\section{Local and resonance vibronic states at a phonon band}

\subsection{Premises and conventions}

An orbital doublet $E$ is coupled linearly to doubly degenerate vibrations with components $\gamma=\theta,\varepsilon$. Mode pair $k$ has phonon energy $x_k$ and real coupling energy $V_k$. Zero-point energies are omitted. The Pauli matrices act on the orbital doublet, with $\sigma_\theta\equiv\sigma_z$ and $\sigma_\varepsilon\equiv\sigma_x$. The Hamiltonian is $H=H_0+H_1$, where
\begin{equation}
H_0=\sum_{k\gamma}x_k a^\dagger_{k\gamma}a_{k\gamma},\qquad
H_1=\sum_{k\gamma}V_k\sigma_\gamma q_{k\gamma},\qquad
q_{k\gamma}=a^\dagger_{k\gamma}+a_{k\gamma}.
\label{eq:H}
\end{equation}
The phonon energies fill a band of half-width $B$ centred at $\Omega$. With $V^2=\sum_kV_k^2$, the premises are weak coupling, $V^2/\Omega^2\ll1$, and a narrow band, $B/\Omega\ll1$. Leading order in both ratios is kept, while the ratio of $V^2/\Omega$ to $B$ is left free. The Jahn--Teller energy and the normalised projected density are
\begin{equation}
E_{\rm JT}=\sum_k\frac{V_k^2}{x_k}\simeq\frac{V^2}{\Omega},\qquad
\rho(x)=\sum_kc_k^2\,\delta(x-x_k),\qquad c_k=\frac{V_k}{V}.
\label{eq:defs}
\end{equation}
The number of modes is taken to infinity, so that $\rho$ becomes a smooth positive function for $x_-<x<x_+$ and vanishes outside this interval. Its integral is 1.

\subsection{The one-phonon Hamiltonian}

The term $H_1$ changes the phonon number by one. It is removed to first order by the transformation $e^SHe^{-S}$ with
\begin{equation}
S=\sum_{k\gamma}\frac{V_k}{x_k}\sigma_\gamma P_{k\gamma},\qquad
P_{k\gamma}=a^\dagger_{k\gamma}-a_{k\gamma}.
\end{equation}
Since $[a^\dagger,a^\dagger a]=-a^\dagger$ and $[a,a^\dagger a]=a$, this choice gives $[S,H_0]=-H_1$. Expansion in nested commutators then yields
\begin{equation}
e^SHe^{-S}=H_0+\tfrac12[S,H_1]+O(V^3).
\label{eq:transform}
\end{equation}
The cubic term is odd in phonon operators and therefore connects different phonon numbers. Its effect on the energies, like that of the quartic term, is of higher order than $V^2$.

In $\tfrac12[S,H_1]$, equal components have $\sigma_\gamma^2=1$ and $[P_{k\gamma},q_{k'\gamma}]=-2\delta_{kk'}$. Their sum over both components is the constant $-2E_{\rm JT}$. For unequal components the phonon operators commute, and $[\sigma_z,\sigma_x]=2i\sigma_y$. Hence
\begin{equation}
\tfrac12[S,H_1]=-2E_{\rm JT}
+i\sigma_y\sum_{kk'}\frac{V_kV_{k'}}{x_k}
\left(P_{k\theta}q_{k'\varepsilon}-P_{k\varepsilon}q_{k'\theta}\right).
\label{eq:second}
\end{equation}
The products $a^\dagger a^\dagger$ and $aa$ connect sectors whose energies differ by about $2\Omega$. They enter the energies at order $V^4$ and are dropped. In the remaining products the labels $k,k'$ are exchanged where needed, which gives
\begin{equation}
i\sigma_y\sum_{kk'}V_kV_{k'}\left(\frac1{x_k}+\frac1{x_{k'}}\right)
\left(a^\dagger_{k\theta}a_{k'\varepsilon}-a^\dagger_{k\varepsilon}a_{k'\theta}\right).
\label{eq:conserving}
\end{equation}
The narrow-band premise replaces the bracket of inverse energies by $2/\Omega$.

Circular phonons are introduced by $a^\dagger_{k\pm}=(a^\dagger_{k\theta}\pm ia^\dagger_{k\varepsilon})/\sqrt2$. Direct multiplication gives
\begin{equation}
a^\dagger_{k\theta}a_{k'\varepsilon}-a^\dagger_{k\varepsilon}a_{k'\theta}
=i\left(a^\dagger_{k+}a_{k'+}-a^\dagger_{k-}a_{k'-}\right).
\end{equation}
With the abbreviation
\begin{equation}
\lambda=2E_{\rm JT}=\frac{2V^2}{\Omega},
\end{equation}
the number-conserving Hamiltonian, measured from the vibronic ground doublet, becomes
\begin{equation}
H_{\rm eff}=H_0-\lambda\,\sigma_y\sum_{kk'}c_kc_{k'}
\left(a^\dagger_{k+}a_{k'+}-a^\dagger_{k-}a_{k'-}\right).
\label{eq:Heff}
\end{equation}
The constant $-2E_{\rm JT}$ is common to the zero- and one-phonon sectors and has dropped out of the excitation energies.

\subsection{Assignment of the angular momentum}

Let $L=\sum_k(a^\dagger_{k+}a_{k+}-a^\dagger_{k-}a_{k-})$ and $J=L+\sigma_y/2$. The phonon and Pauli commutators are
\begin{equation}
[L,q_{k\theta}]=iq_{k\varepsilon},\quad
[L,q_{k\varepsilon}]=-iq_{k\theta},\quad
[\tfrac12\sigma_y,\sigma_z]=i\sigma_x,\quad
[\tfrac12\sigma_y,\sigma_x]=-i\sigma_z .
\end{equation}
Inserted into $[J,H_1]$, they cancel in pairs. Thus $J$ commutes with $H$, and its eigenvalue $j$ labels the states. One phonon has $\ell=\pm1$, the orbital doublet has $\sigma_y=s=\pm1$, and $j=\ell+s/2$. Therefore $s\ell=1$ gives $|j|=3/2$, and $s\ell=-1$ gives $|j|=1/2$. With $\eta=-s\ell$, the one-phonon matrix is
\begin{equation}
(h_\eta)_{kk'}=x_k\delta_{kk'}+\eta\lambda c_kc_{k'},\qquad
\eta=\begin{cases}+1,&|j|=1/2,\\-1,&|j|=3/2.\end{cases}
\label{eq:h}
\end{equation}
For a single mode pair this gives excitation energies $\Omega+2E_{\rm JT}$ for $|j|=1/2$ and $\Omega-2E_{\rm JT}$ for $|j|=3/2$.

\subsection{Local states and their threshold}

Let $u_k$ be an eigenvector of $h_\eta$ with energy $E$ outside the band. Then
\begin{equation}
(E-x_k)u_k=\eta\lambda c_k\sum_{k'}c_{k'}u_{k'} .
\end{equation}
The sum on the right cannot vanish, because then every $u_k$ would vanish. Division by $E-x_k$, multiplication by $c_k$ and summation over $k$ give
\begin{equation}
1=\eta\lambda g(E),\qquad
g(E)=\int_{x_-}^{x_+}\frac{\rho(x)\,dx}{E-x}.
\label{eq:local}
\end{equation}
Above the band $g$ is positive, and below it $g$ is negative. In both regions
\begin{equation}
g'(E)=-\int_{x_-}^{x_+}\frac{\rho(x)\,dx}{(E-x)^2}<0,
\label{eq:slope}
\end{equation}
and $g\to0$ as $|E|\to\infty$. Consequently a $|j|=1/2$ state can leave the band upwards and a $|j|=3/2$ state can leave it downwards, at most one for each sign of $j$. They exist under the respective conditions
\begin{equation}
2E_{\rm JT}\,g(x_+)>1,\qquad 2E_{\rm JT}\,|g(x_-)|>1,
\label{eq:threshold}
\end{equation}
where the edge values are limits from outside the band and may be infinite.

\subsection{Spectral weight and resonances}

Let $|c\rangle$ be the one-phonon state with amplitudes $c_k$. For complex $z$ define $F(z)=\int\rho(x)\,dx/(z-x)$ and $R_\eta(z)=\langle c|(z-h_\eta)^{-1}|c\rangle$. The resolvent identity gives $R_\eta=F+\eta\lambda FR_\eta$, so
\begin{equation}
R_\eta(z)=\frac{F(z)}{1-\eta\lambda F(z)} .
\label{eq:R}
\end{equation}
At a local level $E_b$ one has $F=1/(\eta\lambda)$. The residue of $R_\eta$ there is the weight of $|c\rangle$ in the local state:
\begin{equation}
Z=\frac1{\lambda^2|g'(E_b)|}.
\label{eq:Z}
\end{equation}
Inside the band $F(E+i0)=g(E)-i\pi\rho(E)$, where $g$ now denotes the principal value. The spectral density of $|c\rangle$ is
\begin{equation}
A_\eta(E)=-\frac1\pi\,{\rm Im}\,R_\eta(E+i0)
=\frac{\rho(E)}{[1-\eta\lambda g(E)]^2+[\pi\lambda\rho(E)]^2}.
\label{eq:A}
\end{equation}

Suppose that $1=\eta\lambda g(E_r)$ has a root inside the band. Write $\rho_r=\rho(E_r)$ and $g'_r=g'(E_r)$. If $\rho$ and $g'$ are nearly constant near $E_r$, then $1-\eta\lambda g\simeq-\eta\lambda g'_r(E-E_r)$, and
\begin{equation}
A_\eta(E)\simeq\frac1{\lambda^2|g'_r|}\,
\frac{\Gamma/\pi}{(E-E_r)^2+\Gamma^2},\qquad
\Gamma=\frac{\pi\rho_r}{|g'_r|}.
\label{eq:resonance}
\end{equation}
Here $\Gamma$ is the half-width at half maximum.

The sign of $g'_r$ is also fixed. Let the linear form of $F$, continued from the upper half-plane, hold with small error on a disc about $E_r$ of radius larger than $\Gamma$. The denominator in \eqref{eq:R} then has a zero near $E_r+i\pi\rho_r/g'_r$. Because $h_\eta$ is Hermitian, $R_\eta$ has no pole for ${\rm Im}\,z>0$. The linear form is therefore consistent for $g'_r<0$ and excluded for $g'_r>0$. A resonance thus requires an in-band root with negative slope and with a width small enough for the linear form.

Failure of \eqref{eq:threshold} does not by itself supply such a root. A semielliptic density $\rho=2\sqrt{B^2-y^2}/(\pi B^2)$, with $y=x-\Omega$, has $F(z)=2[\zeta-\sqrt{\zeta^2-B^2}]/B^2$ with $\zeta=z-\Omega$: this function decays as $1/\zeta$ and has the discontinuity prescribed by $\rho$. Its edge values are $|g|=2/B$, so local states require $\lambda>B/2$. In the band $g=2y/B^2$ has positive slope, and no resonance of the form \eqref{eq:resonance} exists.

\subsection{One-dimensional band edge}

At a quadratic extremum of a one-dimensional phonon branch, with a nonzero coupling density in wave number, $dq/dx$ diverges as an inverse square root. At the upper edge let $t=x_+-x$ and $\rho=C/\sqrt t+r(t)$, where $C>0$ and $|r(t)|\le K\sqrt t$ near $t=0$ for some constant $K$. At distance $\delta$ above the edge,
\begin{equation}
g(x_++\delta)=C\int_0^\infty\frac{dt}{\sqrt t\,(t+\delta)}+O(1)
=\frac{\pi C}{\sqrt\delta}+O(1).
\label{eq:edge}
\end{equation}
The integral follows from $t=u^2$. Extending it to infinity adds a bounded term, and the bound on $r$ makes the remaining part bounded as well. Thus $g(x_+)=\infty$, and \eqref{eq:threshold} holds for every $\lambda>0$. The same argument applies at the lower edge with the sign of $g$ reversed. For $\lambda\to0$ the distance from the edge is
\begin{equation}
\delta\simeq(\pi C\lambda)^2 .
\label{eq:weak}
\end{equation}

A closed solution follows for an infinite chain with one doubly degenerate oscillator per site. Both components have site energy $\Omega$ and the same nearest-neighbour, number-conserving transfer energy $B/2$; transfer does not mix them. The orbital doublet couples to site 0. The normal modes have $x_q=\Omega+B\cos q$ and equal $c_q^2$, so that
\begin{equation}
\rho(x)=\frac1{\pi\sqrt{B^2-(x-\Omega)^2}},\qquad |x-\Omega|<B .
\label{eq:chainrho}
\end{equation}
Put $y=E-\Omega$. For $y>B$, the substitution $w=e^{iq}$ gives
\begin{equation}
g=\int_{-\pi}^{\pi}\frac{dq}{2\pi}\frac1{y-B\cos q}
=-\frac2B\oint_{|w|=1}\frac{dw}{2\pi i}\frac1{(w-w_1)(w-w_2)},
\end{equation}
with $w_{1,2}=(y\mp\sqrt{y^2-B^2})/B$. Since $w_1w_2=1$, the root $w_1$ lies inside the circle, and its residue gives $g=1/\sqrt{y^2-B^2}$. Shifting $q$ by $\pi$ shows that $g$ is odd in $y$. Equation \eqref{eq:local} then has the solutions
\begin{equation}
E_{1/2}=\Omega+\sqrt{B^2+4E_{\rm JT}^2},\qquad
E_{3/2}=\Omega-\sqrt{B^2+4E_{\rm JT}^2}.
\label{eq:levels}
\end{equation}
Both exist for every $E_{\rm JT}>0$. Their distance from the nearest edge is
\begin{equation}
\delta=\sqrt{B^2+4E_{\rm JT}^2}-B\simeq\frac{2E_{\rm JT}^2}{B}
\qquad(E_{\rm JT}\ll B),
\label{eq:delta}
\end{equation}
in agreement with \eqref{eq:weak}, because \eqref{eq:chainrho} has $C=1/(\pi\sqrt{2B})$.

The slope is $|g'|=|y|/(y^2-B^2)^{3/2}$. At the local levels $y^2-B^2=\lambda^2$, and \eqref{eq:Z} becomes
\begin{equation}
Z=\frac{2E_{\rm JT}}{\sqrt{B^2+4E_{\rm JT}^2}} .
\label{eq:chainZ}
\end{equation}
Continuation of $F=1/\sqrt{(z-\Omega)^2-B^2}$ to the upper side of the band gives $F=-i/\sqrt{B^2-y^2}$. The principal value $g$ is therefore zero throughout the band. The equation $1=\eta\lambda g$ has no in-band root, and this chain has no resonance of the form \eqref{eq:resonance}. Instead,
\begin{equation}
A_\eta=\frac1\pi\frac{\sqrt{B^2-y^2}}{B^2-y^2+4E_{\rm JT}^2},
\qquad |y|<B,
\label{eq:chainA}
\end{equation}
for both values of $\eta$. The divergent edge density of the uncoupled chain is replaced by a spectral density that vanishes at the edges. Completeness of the eigenstates of $h_\eta$ fixes its integral as $1-Z$.

\subsection{Numerical illustration}

Consider a model orbital-doublet defect in a one-dimensional semiconductor channel, described by the chain above. The assumed parameters are $\Omega=$ 50 meV, $B=$ 4 meV and $E_{\rm JT}=$ 1 meV. The expansion ratios are $B/\Omega=$ 0.080 and $V^2/\Omega^2=E_{\rm JT}/\Omega=$ 0.020.

The band extends from 46.00 to 54.00 meV. Equation \eqref{eq:levels} places the $|j|=1/2$ doublet at 54.47 meV and the $|j|=3/2$ doublet at 45.53 meV above the vibronic ground doublet. Each lies 0.472 meV outside its band edge. By \eqref{eq:chainZ}, the local state carries a fraction 0.447 of the spectral weight of $|c\rangle$, and the band carries the remaining 0.553.

The absence of a threshold is seen by lowering the assumed Jahn--Teller energy to 0.25 meV at the same $\Omega$ and $B$. Both local doublets remain, now at a distance of 0.0311 meV from the edges; the weak-coupling form in \eqref{eq:delta} gives 0.0312 meV. For the semielliptic density with the same half-width, local states would require $E_{\rm JT}>B/4=$ 1.00 meV. The lower coupling therefore binds both doublets at the one-dimensional edges and neither at the semielliptic edges.

$E_{\rm JT}$ is varied in the plot of the distance $\delta$ between each local doublet of the chain and its nearest band edge, with $B=$ 4 meV held fixed. The exact distance passes through the semielliptic threshold at $E_{\rm JT}=$ 1.00 meV without a break and approaches the weak-coupling form of \eqref{eq:delta} towards small $E_{\rm JT}$. At larger $E_{\rm JT}$ it falls below that form.

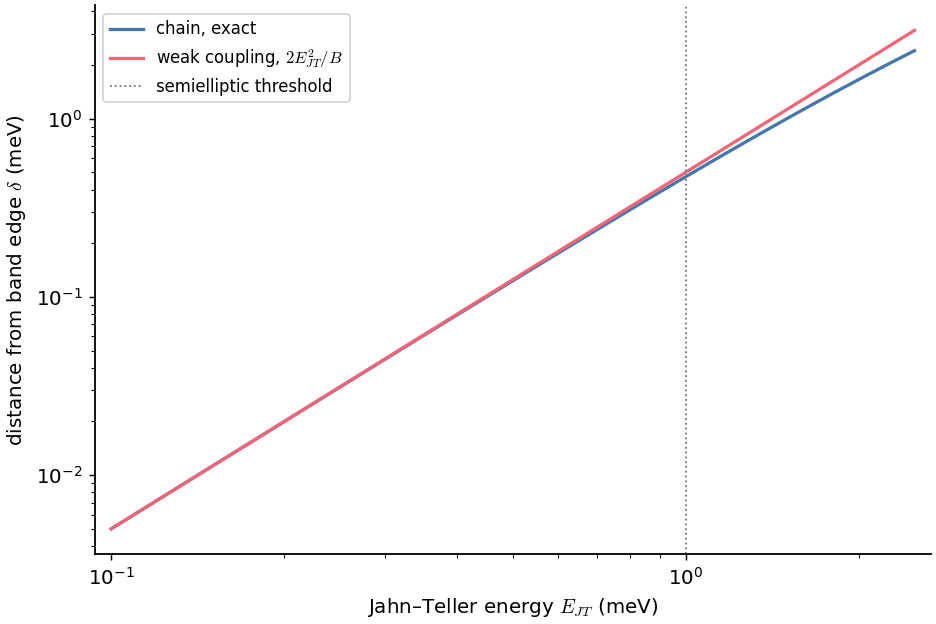

